# Coupled-perturbed DFTB: charge response and polarisability

## Model and conventions

Atomic units. The nuclei are fixed at $\mathbf R_A$, and the atomic basis is real, with overlap matrix $S$. The system is closed-shell: $i,j$ label doubly occupied orbitals, $a,b$ virtual ones and $p,r$ either kind. The coefficient vectors $c_p$ form a square matrix $C$ with $C^TSC=1$.

Let $\Pi_A$ be the diagonal matrix that selects the basis functions of atom $A$. Define the Mulliken matrices and transition charges

$$Q_A=\tfrac12(\Pi_AS+S\Pi_A),\qquad q_A^{pr}=c_p^TQ_Ac_r=q_A^{rp}.\tag{1}$$

The electron population is $q_A=2\sum_iq_A^{ii}$. Its excess over the neutral atom is $\Delta q_A$, so the net charge is $-\Delta q_A$ and the dipole is $\boldsymbol\mu=-\sum_A\mathbf R_A\Delta q_A$.

The energy of second-order, self-consistent-charge density-functional tight binding (DFTB) is

$$E=2\sum_ic_i^TH^0c_i+\tfrac12\Delta q^T\gamma\,\Delta q+v^T\Delta q+E_{\rm rep}.\tag{2}$$

The symmetric matrices $H^0$ and $\gamma$ and the repulsion $E_{\rm rep}$ are fixed by the geometry. The external potential energy of an electron on atom $A$ is $v_A$. A uniform field $\mathbf F$ enters as $v_A=\mathbf F\cdot\mathbf R_A$, which makes $v^T\Delta q=-\boldsymbol\mu\cdot\mathbf F$.

Stationarity of (2) under orthonormality, with multipliers $\Lambda_{ji}$, gives

$$Hc_i=\sum_jSc_j\Lambda_{ji},\qquad H=H^0+\sum_AQ_AV_A,\qquad V=v+\gamma\,\Delta q.\tag{3}$$

A bar marks the converged solution at $v=0$. Its orbitals are chosen canonical, $\bar Hc_p=\varepsilon_pSc_p$, with all gaps $\omega_{ia}=\varepsilon_a-\varepsilon_i>0$. From them build

- $T$, with one row per atom, one column per pair $ia$ and entries $q_A^{ia}$;
- $\Omega$, the diagonal matrix of the $\omega_{ia}$.

Wanted, at $v=0$: the charge response $\chi_{AB}=\partial q_A/\partial v_B$ and the polarisability $\alpha_{kl}=\partial\mu_k/\partial F_l$, with Cartesian indices $k,l$.

## Route 1: linearise the orbital equations

**Orbital response.** The basis does not move, so $\delta S=0$. At first order, (3) reads

$$(\bar H-\varepsilon_iS)\,\delta c_i+\delta H\,c_i=\sum_jSc_j\,\delta\Lambda_{ji},\qquad \delta H=\sum_BQ_B\,\delta V_B .$$

Expand $\delta c_i=\sum_pc_pu_{pi}$ and multiply from the left by $c_a^T$. The right side drops out because $c_a^TSc_j=0$, leaving

$$u_{ai}=-\frac{1}{\omega_{ia}}\sum_Bq_B^{ia}\,\delta V_B.\tag{4}$$

Within the occupied space, orthonormality requires $u_{ij}+u_{ji}=0$.

**Population response.** Varying $q_A=2\sum_ic_i^TQ_Ac_i$ gives

$$\delta q_A=4\sum_{ij}q_A^{ij}u_{ji}+4\sum_{ia}q_A^{ia}u_{ai}.$$

One factor 2 is the occupation; the other comes from the two coefficient vectors. The first sum contracts a symmetric with an antisymmetric array and vanishes. No occupied–occupied energy denominator appears, so degenerate occupied levels are allowed. Inserting (4) gives $\delta q=\chi^0\,\delta V$, where

$$\boxed{\chi^0_{AB}=-4\sum_{ia}\frac{q_A^{ia}q_B^{ia}}{\varepsilon_a-\varepsilon_i}}\tag{5}$$

or, in matrix form, $\chi^0=-4T\Omega^{-1}T^T$.

**Self-consistency.** The displaced charge contributes to the potential: $\delta V=v+\gamma\,\delta q$. Hence $\delta q=\chi^0v+\chi^0\gamma\,\delta q$. If $1-\chi^0\gamma$ is invertible, $\delta q=\chi v$ with

$$\boxed{\chi=(1-\chi^0\gamma)^{-1}\chi^0}\tag{6}$$

**Dipole.** Put $v_B=\sum_lR_{Bl}F_l$ into $\delta\mu_k=-\sum_AR_{Ak}\,\delta q_A$:

$$\boxed{\alpha_{kl}=-\sum_{AB}R_{Ak}\,\chi_{AB}\,R_{Bl}}\tag{7}$$

## Route 2: minimise the energy over orbital rotations

**Parametrisation.** The energy depends on the orbitals through the projector $P$ on the occupied space. In the basis of the zero-field orbitals, $\bar P$ is 1 on the occupied block and 0 elsewhere. Write

$$P=e^K\bar Pe^{-K},\qquad K_{ai}=-K_{ia}=\kappa_{ia},$$

with the other blocks of $K$ zero. Since $e^K$ is orthogonal, the $\kappa_{ia}$ are free of constraints. The expansion $P=\bar P+[K,\bar P]+\tfrac12[K,[K,\bar P]]+\dots$ gives, through second order,

$$P_{ia}=P_{ai}=\kappa_{ia},\qquad P_{ij}=\delta_{ij}-\sum_a\kappa_{ia}\kappa_{ja},\qquad P_{ab}=\sum_i\kappa_{ia}\kappa_{ib}.$$

**Energy expansion.** Set $\Delta q=\Delta\bar q+\delta q$ in (2). The cross term $(\gamma\,\Delta\bar q)^T\delta q$ joins $H^0$ to form $\bar H$, which is diagonal in this basis:

$$E-\bar E=2\sum_p\varepsilon_p(P-\bar P)_{pp}+\tfrac12\delta q^T\gamma\,\delta q+v^T\Delta\bar q+v^T\delta q .$$

To second order the first term is $2\sum_{ia}\omega_{ia}\kappa_{ia}^2$. From $q_A=2\sum_{pr}P_{pr}q_A^{pr}$ follows $\delta q=4T\kappa+O(\kappa^2)$. Counting $\kappa$ and $v$ as first order, the second-order energy is

$$E_2=2\kappa^TM\kappa+4v^TT\kappa,\qquad M=\Omega+4T^T\gamma T.\tag{8}$$

**Minimum.** Let $M$ be positive definite. Completing the square gives

$$\kappa=-M^{-1}T^Tv,\qquad E_2=-2v^TTM^{-1}T^Tv .$$

At the minimum, the Hellmann–Feynman theorem gives $\partial E/\partial v_A=\Delta q_A$. So $\chi$ is the Hessian of the minimised energy with respect to $v$:

$$\chi=-4TM^{-1}T^T.\tag{9}$$

**Reduction from pair space to atom space.** Multiply the definition of $M$ from the left by $T\Omega^{-1}$:

$$T\Omega^{-1}M=\left(1+4T\Omega^{-1}T^T\gamma\right)T .$$

Multiply from the right by $-4M^{-1}T^T$ and use (9):

$$-4T\Omega^{-1}T^T=\left(1+4T\Omega^{-1}T^T\gamma\right)\chi .$$

The left side is (9) with the coupling term of $M$ removed, that is, the uncoupled response $\chi^0$. This is (5), and the equation becomes $\chi^0=(1-\chi^0\gamma)\chi$. Sylvester's determinant identity gives

$$\det M=\det\Omega\,\det(1-\chi^0\gamma).\tag{10}$$

Thus $1-\chi^0\gamma$ is invertible, and (6) follows.

**Polarisability.** For a uniform field the minimised energy is

$$E=\bar E-\bar{\boldsymbol\mu}\cdot\mathbf F+\tfrac12\sum_{kl}F_kF_l\sum_{AB}R_{Ak}\chi_{AB}R_{Bl}+\dots$$

Then $\alpha_{kl}=-\partial^2E/\partial F_k\partial F_l$ is (7).

## Consequences

**Sum rule.** By (1), $\sum_AQ_A=S$, so $\sum_Aq_A^{ia}=c_i^TSc_a=0$. Each column of $T$ sums to zero, and (9) gives

$$\sum_A\chi_{AB}=\sum_B\chi_{AB}=0.\tag{11}$$

The electron number is conserved, and a constant potential moves no charge.

**Origin independence.** A shift of all $\mathbf R_A$ by one vector adds terms to (7) that each contain a sum (11). So $\alpha$ is unchanged, for ions as well as for neutral systems.

**Null directions.** If $\mathbf n\cdot\mathbf R_A$ is the same for all atoms, (11) gives $\alpha\mathbf n=0$. The model polarisability therefore vanishes for a single atom, normal to a planar system and in both directions normal to a linear one. This holds for any basis size: a field along $\mathbf n$ gives a constant $v_A$, which adds a multiple of $S$ to $H$ and leaves the orbitals unchanged.

**Bounds.** Let $\gamma$ be positive semidefinite. Then $M\ge\Omega>0$ as quadratic forms, so $0<M^{-1}\le\Omega^{-1}$. By (7) and (9), $0\le\alpha\le\alpha^0$, where $\alpha^0$ is (7) evaluated with $\chi^0$.

## Example: H₂ along the bond

Atoms 1 and 2 lie at $z=-d/2$ and $z=+d/2$, with one s function each:

$$H^0=\begin{pmatrix}\epsilon&h\\h&\epsilon\end{pmatrix},\qquad S=\begin{pmatrix}1&s\\s&1\end{pmatrix},\qquad\gamma=\begin{pmatrix}U&g\\g&U\end{pmatrix}.$$

By symmetry $\Delta\bar q=0$ and $\bar H=H^0$. The orbitals and levels are

$$c_\pm=\frac{(1,\pm1)^T}{\sqrt{2(1\pm s)}},\qquad\varepsilon_\pm=\frac{\epsilon\pm h}{1\pm s}.$$

For $\beta=\epsilon s-h>0$ the occupied orbital is $c_+$. The gap and the transition charges are

$$\omega=\frac{2\beta}{1-s^2},\qquad q_1^{+-}=-q_2^{+-}=\frac{1}{2\sqrt{1-s^2}}.$$

**By route 1.** Equation (5) gives

$$\chi^0=-\frac{J}{2\beta},\qquad J=\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

With $\gamma J=(U-g)J$ and $J^2=2J$, (6) gives $\chi=-J/[2(\beta+U-g)]$. Since $\sum_{AB}z_AJ_{AB}z_B=d^2$,

$$\alpha_\parallel=\frac{d^2}{2(\beta+U-g)},\qquad\alpha^0_\parallel=\frac{d^2}{2\beta},\qquad\alpha_\perp=0.\tag{12}$$

**By route 2.** Occupy $c_+\cos\theta+c_-\sin\theta$. The transferred population is $x=\Delta q_1=-\Delta q_2=\sin2\theta/\sqrt{1-s^2}$, and the dipole is $\mu=xd$. Equation (2) becomes

$$E-\bar E=2\omega\sin^2\theta+(U-g)x^2-Fxd.\tag{13}$$

To second order this is $(\beta+U-g)x^2-Fxd$. Its minimum lies at $x=Fd/[2(\beta+U-g)]$, and $\mu/F$ reproduces (12).

**Numbers.** Take $\gamma$ as the Coulomb matrix of normalised clouds $\tau^3e^{-\tau r}/8\pi$. Then $U=5\tau/16$ and

$$g=\frac1d-e^{-\tau d}\left(\frac1d+\frac{11\tau}{16}+\frac{3\tau^2d}{16}+\frac{\tau^3d^2}{48}\right).$$

The assumed model parameters are $d$ = 1.4 bohr, $s$ = 0.65, $\epsilon$ = −0.24 hartree, $h$ = −0.32 hartree and $U$ = 0.42 hartree. The results belong to this model.

| Quantity | Value (atomic units) |
|---|---|
| $\beta$ | 0.164 |
| $\omega$ | 0.568 |
| $g$ | 0.377 |
| $U-g$ | 0.0426 |
| $\alpha^0_\parallel$ | 5.976 |
| $\alpha_\parallel$ | 4.743 |

The polarisability volume is 0.703 Å³. Self-consistency divides the uncoupled value by $1+(U-g)/\beta$ = 1.26. Minimising (13) without expansion at $F$ = 0.0001 a.u. gives $\mu/F$ = 4.743 a.u.

The self-consistent $\alpha_\parallel$ and the uncoupled $\alpha^0_\parallel$ of (12) are compared in the figure as functions of $\beta$, which is proportional to the gap, at fixed $d$ = 1.4 bohr and $U-g$ = 0.0426 hartree. They approach each other for $\beta\gg U-g$, but as the gap closes $\alpha^0_\parallel$ diverges, while the Coulomb cost of moving charge limits $\alpha_\parallel$ to $d^2/[2(U-g)]$ = 23.0 a.u. The regimes meet at $\beta=U-g$, where self-consistency halves the response; the H₂ model, with $\beta$ = 0.164 hartree, lies on the weakly screened side.

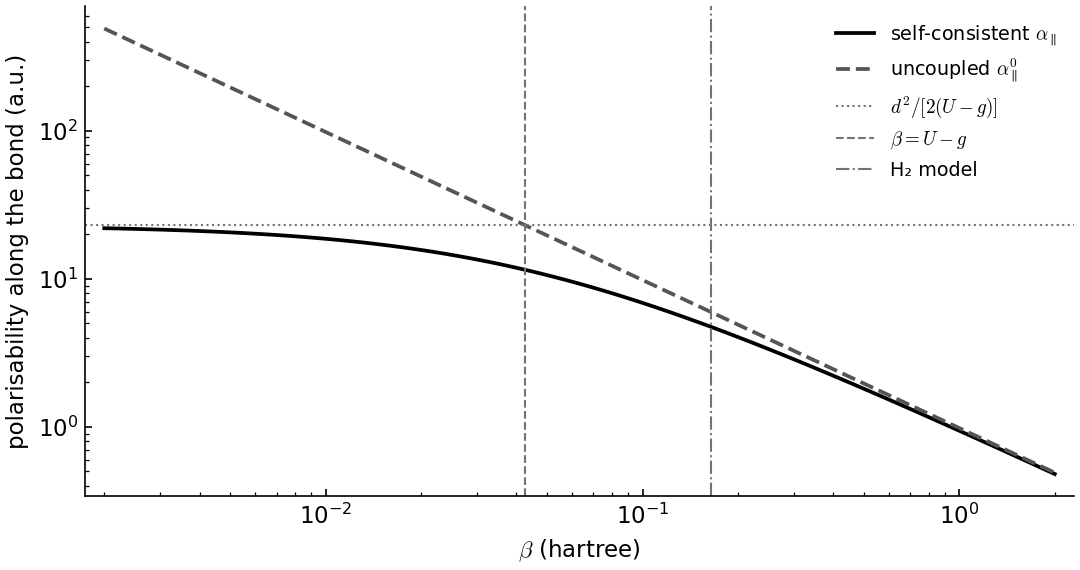

## What each route assumes

**Both routes**

- Fixed nuclei, a field-independent basis and a static perturbation taken to linear order in the charges.
- Real, doubly occupied orbitals with a gap and fixed occupations.
- An interaction through Mulliken monopoles, with $\gamma$ independent of the charges.
- The same monopoles in the field coupling and in the dipole. This premise, with (11), produces the null directions.

**Route 1**

- It starts from the orbital equations (3) and needs a self-consistent solution that is differentiable in $v$.
- That solution need not be an energy minimum; invertibility of $1-\chi^0\gamma$ suffices.
- The steps from (3) to (7) do not use the symmetry of $\gamma$. The polarisability is obtained as a derivative of the dipole.

**Route 2**

- It starts from the energy (2), with symmetric $\gamma$, and uses no perturbed orbital equation.
- It needs a stable reference state, $M>0$. The implicit function theorem then supplies the differentiable solution that route 1 presupposes.
- The polarisability is obtained as a second derivative of the energy. The Hellmann–Feynman theorem equates this with the dipole derivative.

By (10), stability implies the invertibility needed in route 1. If $\gamma$ is the Coulomb matrix of atomic clouds, $y^T\gamma y$ is twice the electrostatic self-energy of clouds with charges $y_A$ and is non-negative. The gap then guarantees $M>0$, and the conditions of both routes hold.